# Will C54 nucleate in a C49 film? Choosing the right driving force

## The question

A TiSi$_2$ contact film has fully transformed to the C49 phase, with no elemental Ti or Si left inside it. It is annealed at 700 °C, that is 973.15 K. Does the C54 phase nucleate inside the film fast enough to give, on average, one nucleus per contact during the anneal?

The contact is a square of side 1000 nm with a film thickness of 30 nm, and the anneal lasts 30 s. One nucleus in this volume $V$ and time $t$ requires the rate

$$I=\frac{1}{Vt},$$

which is 1.11 × 10¹⁸ m$^{-3}$ s$^{-1}$.

The material parameters below are all assumed. They define a model of the C49 to C54 transformation, and the numerical results belong to that model.

| Assumed parameter | C49 | C54 |
|---|---|---|
| Enthalpy of formation $\Delta H_f$, kJ/mol | −170 | −173.5 |
| Entropy of formation $\Delta S_f$, J/(mol K) | −10 | −11.5 |
| Molar volume $V_m$, cm$^3$/mol | 26 | 26 |

Further assumed values are the C49/C54 interface energy $s$ = 0.08 J/m$^2$ and the rate prefactor $I_0$ = 10³⁶ m$^{-3}$ s$^{-1}$.

**Conventions.** One mole means one mole of TiSi$_2$ formula units. Formation quantities refer to Ti + 2 Si → TiSi$_2$, with the pure elements at the anneal temperature and the same pressure as the silicide. The driving force $g$ is the free energy released per volume of new phase, so $g>0$ favours the transformation.

**Premises.** The nucleus is a sphere inside the C49 phase, $s$ is isotropic and independent of radius, and strain energy is zero. The steady nucleation rate is $I_0\exp(-\Delta G^*/kT)$, where $\Delta G^*$ is the barrier and $I_0$ does not depend on $g$.

## A wrong attempt

> **This attempt is wrong, and so is its answer.**
>
> The barrier for a spherical nucleus is
>
> $$\Delta G^*=\frac{16\pi s^3}{3g^2}. \tag{W1}$$
>
> The required rate is reached if $g$ is at least
>
> $$g_{\min}=\sqrt{\frac{16\pi s^3}{3NkT}},\qquad N=\ln\frac{I_0}{I}. \tag{W2}$$
>
> Here $N$ = 41.3, and the threshold is 124 J/cm$^3$.
>
> The new phase is C54, so its heat of formation supplies the driving force:
>
> $$g=-\frac{\Delta H_f(\mathrm{C54})}{V_m}. \tag{W3}$$
>
> This gives 6670 J/cm$^3$, which is 53.7 times the threshold. The barrier is 0.00120 eV and the rate is 9.86 × 10³⁵ m$^{-3}$ s$^{-1}$.
>
> **Wrong answer:** C54 nucleates readily throughout the film, and nucleation does not limit the transformation.

## The symptom

Run the same recipe backwards. Suppose the film is C54 and ask whether C49 nucleates inside it. The new phase is now C49, and the recipe of (W3) gives a driving force of 6540 J/cm$^3$. This also exceeds the threshold.

The attempt therefore predicts that C54 nucleates in C49 and that C49 nucleates in C54, at the same temperature and pressure. Both cannot release free energy. If one transformation lowers the Gibbs energy by some amount, its reverse raises it by that amount. With equal molar volumes, a correct driving force must satisfy

$$g(\mathrm{C49}\to\mathrm{C54})=-g(\mathrm{C54}\to\mathrm{C49}).$$

The recipe fails this test because it gives two positive values.

The size of the critical nucleus gives a second warning. Its radius is $2s/g$, as derived below. With the driving force from (W3) it is 0.0240 nm, and a sphere of this radius holds 0.00134 formula units. A nucleus of TiSi$_2$ contains at least one formula unit, so this value of $g$ does not fit the picture of a sphere of bulk C54 from which (W1) follows.

## The faulty line

The fault is in **(W3)**. Lines (W1) and (W2) hold under the stated premises.

Line (W3) makes two substitutions:

1. **It uses the wrong reactants.** The heat of formation belongs to Ti + 2 Si → TiSi$_2$(C54). The film contains C49, so the reaction is TiSi$_2$(C49) → TiSi$_2$(C54). The energy released when Ti and Si combined was already released when C49 formed.
2. **It uses the wrong energy function.** At fixed temperature and pressure, the driving force is a decrease in Gibbs energy. An enthalpy leaves out the term $-T\Delta S$.

A change of reference state exposes the first substitution. Add the same constant to the formation energies of both phases, as happens when another reference is chosen for the elements. The value from (W3) changes, although nothing in the film has changed. The difference between the two phases stays the same.

## The mended derivation

### Step 1: Find the free energy of the actual reaction

Both phases have the composition TiSi$_2$, so the elements cancel when one formation reaction is subtracted from the other:

$$\Delta G_{tr}=\Delta G_f(\mathrm{C54})-\Delta G_f(\mathrm{C49})=\Delta H_{tr}-T\Delta S_{tr}.$$

The subscript $tr$ denotes the C54 value minus the C49 value. In the model, $\Delta H_{tr}$ is −3.50 kJ/mol and $-T\Delta S_{tr}$ is 1.46 kJ/mol. Their sum is $\Delta G_{tr}$ = −2.04 kJ/mol.

The line that replaces (W3) is

$$g=-\frac{\Delta G_{tr}}{V_m}, \tag{1}$$

which gives 78.5 J/cm$^3$. Exchanging the two phases reverses the sign of $g$, as the symptom test demands.

### Step 2: Find the barrier

A C54 sphere of radius $r$ costs interface energy and releases volume free energy:

$$\Delta G(r)=4\pi r^2s-\frac{4}{3}\pi r^3g.$$

For $g>0$, set the derivative to zero:

$$8\pi rs-4\pi r^2g=0\quad\Rightarrow\quad r^*=\frac{2s}{g}.$$

The second derivative at $r^*$ is $8\pi s-8\pi r^*g=-8\pi s$. It is negative, so $r^*$ is a maximum. Inserting $r^*$ gives

$$\Delta G^*=\frac{16\pi s^3}{g^2}-\frac{32\pi s^3}{3g^2}=\frac{16\pi s^3}{3g^2}. \tag{2}$$

The model has $r^*$ = 2.04 nm, and the critical nucleus holds 822 formula units. Its diameter is smaller than the film thickness, so the sphere fits inside the film.

### Step 3: Turn the required rate into a threshold

The nucleation rate is at least $I$ when

$$I_0\exp\left(-\frac{\Delta G^*}{kT}\right)\ge I.$$

For $I<I_0$, the quantity $N=\ln(I_0/I)$ is positive, and taking logarithms gives $\Delta G^*\le NkT$. Insert (2) and solve for the positive $g$:

$$g\ge g_{\min}=\sqrt{\frac{16\pi s^3}{3NkT}}. \tag{3}$$

Each step can be reversed, so under the premises condition (3) is both necessary and sufficient. Multiplied by the molar volume, the threshold is 3.23 kJ/mol. This is the number to compare with $-\Delta G_{tr}$.

### Step 4: Decide

The driving force from (1) is 0.631 times the threshold, so it falls short. The barrier is 8.70 eV, or 104 $kT$, while the required rate allows 41.3 $kT$. The predicted rate is 9.32 × 10⁻¹⁰ m$^{-3}$ s$^{-1}$.

**Correct answer for the model:** C54 does not nucleate inside the C49 phase at the required rate.

## The size of the error

The threshold does not depend on which driving force is compared with it. The two substitutions in (W3) can therefore be examined separately:

| Energy used for the driving force | $g$, J/cm$^3$ | $g/g_{\min}$ | Required rate reached? |
|---|---|---|---|
| $-\Delta H_f(\mathrm{C54})$, the slip | 6670 | 53.7 | yes (wrong) |
| $-\Delta G_f(\mathrm{C54})$, wrong reactants | 6240 | 50.2 | yes (wrong) |
| $-\Delta H_{tr}$, entropy left out | 135 | 1.08 | yes (wrong) |
| $-\Delta G_{tr}$, the actual reaction | 78.5 | 0.631 | no (correct) |

Either substitution alone reverses the decision in this model. Correcting the reactants while keeping the enthalpy still gives the wrong answer.

The plot below shows the model's nucleation rate against the driving force at 700 °C, with $s$ = 0.08 J/m$^2$ and $I_0$ = 10³⁶ m$^{-3}$ s$^{-1}$ held fixed. The rate rises steeply and crosses the required rate between the driving forces from $-\Delta G_{tr}$ and $-\Delta H_{tr}$. The driving force from $-\Delta H_f(\mathrm{C54})$ lies far to the right, where the curve has flattened out close to $I_0$.

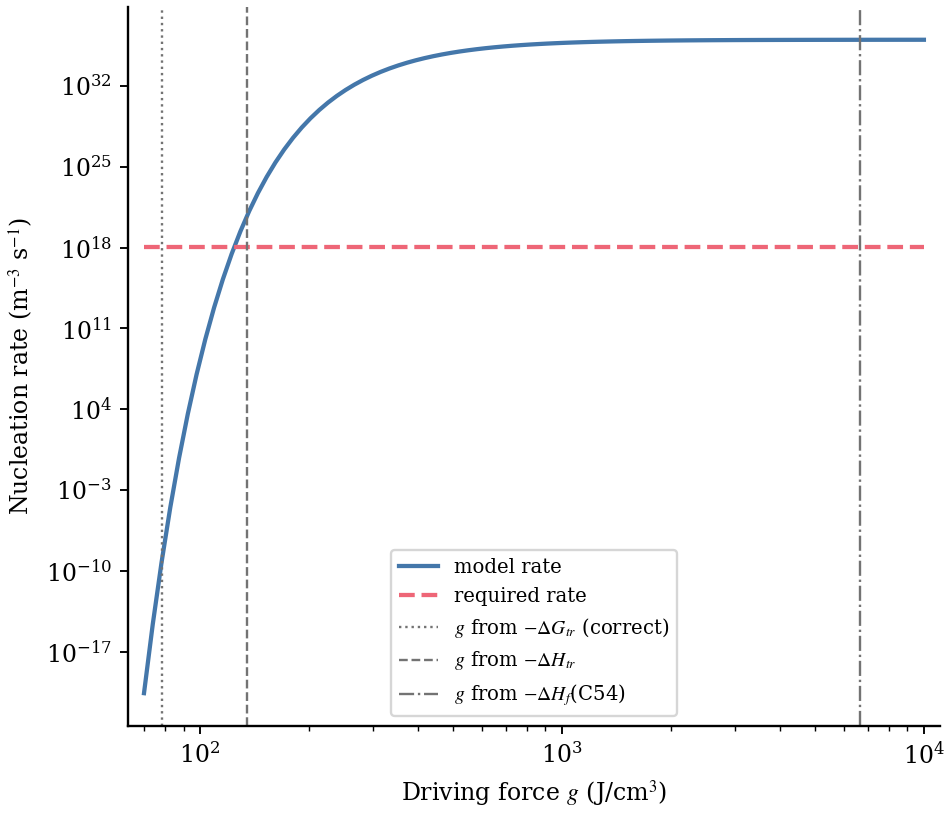

Let $\kappa$ be the wrong driving force divided by the correct one. For the full slip, $\kappa$ = 85.0. By (2), the barrier is too small by the factor $\kappa^2$ = 7230. The ratio of the wrong rate $I_w$ to the correct rate $I_c$ follows from the rate law:

$$\ln\frac{I_w}{I_c}=\frac{\Delta G^*}{kT}\left(1-\frac{1}{\kappa^2}\right),$$

where $\Delta G^*$ is the correct barrier. The slip overestimates the rate by 45.0 powers of ten.

The error also carries over to the interface energy that the transformation can tolerate. Solving (3) for $s$ at equality gives

$$s_{\max}=\left(\frac{3NkTg^2}{16\pi}\right)^{1/3}.$$

The correct driving force allows 0.0589 J/m$^2$, less than the assumed interface energy. The driving force from (W3) would allow 1.14 J/m$^2$, which is too large by the factor $\kappa^{2/3}$.

## Apply it: a site that lowers the barrier

**Problem.** Suppose that a grain-boundary site in the C49 film multiplies the barrier by a factor $f$, with $0<f\le1$, and that $I_0$ keeps its assumed value. Which values of $f$ let the model contact reach the required rate?

**Solution.** The condition becomes $f\,\Delta G^*\le NkT$. Equations (2) and (3) give $\Delta G^*=NkT\,(g_{\min}/g)^2$, so

$$f\le\left(\frac{g}{g_{\min}}\right)^2.$$

With the driving force of the actual reaction, $f$ must not exceed 0.399. The site has to remove at least 60.1 % of the barrier. With the driving force from (W3), the right-hand side exceeds 1, and the calculation would hide the need for such a site.

**Checks before using a driving force:**

- Write the reaction with the phases that are present before and after nucleation.
- Take the Gibbs energy difference at the anneal temperature.
- Exchange the initial and final phases, and confirm that the energy difference changes sign.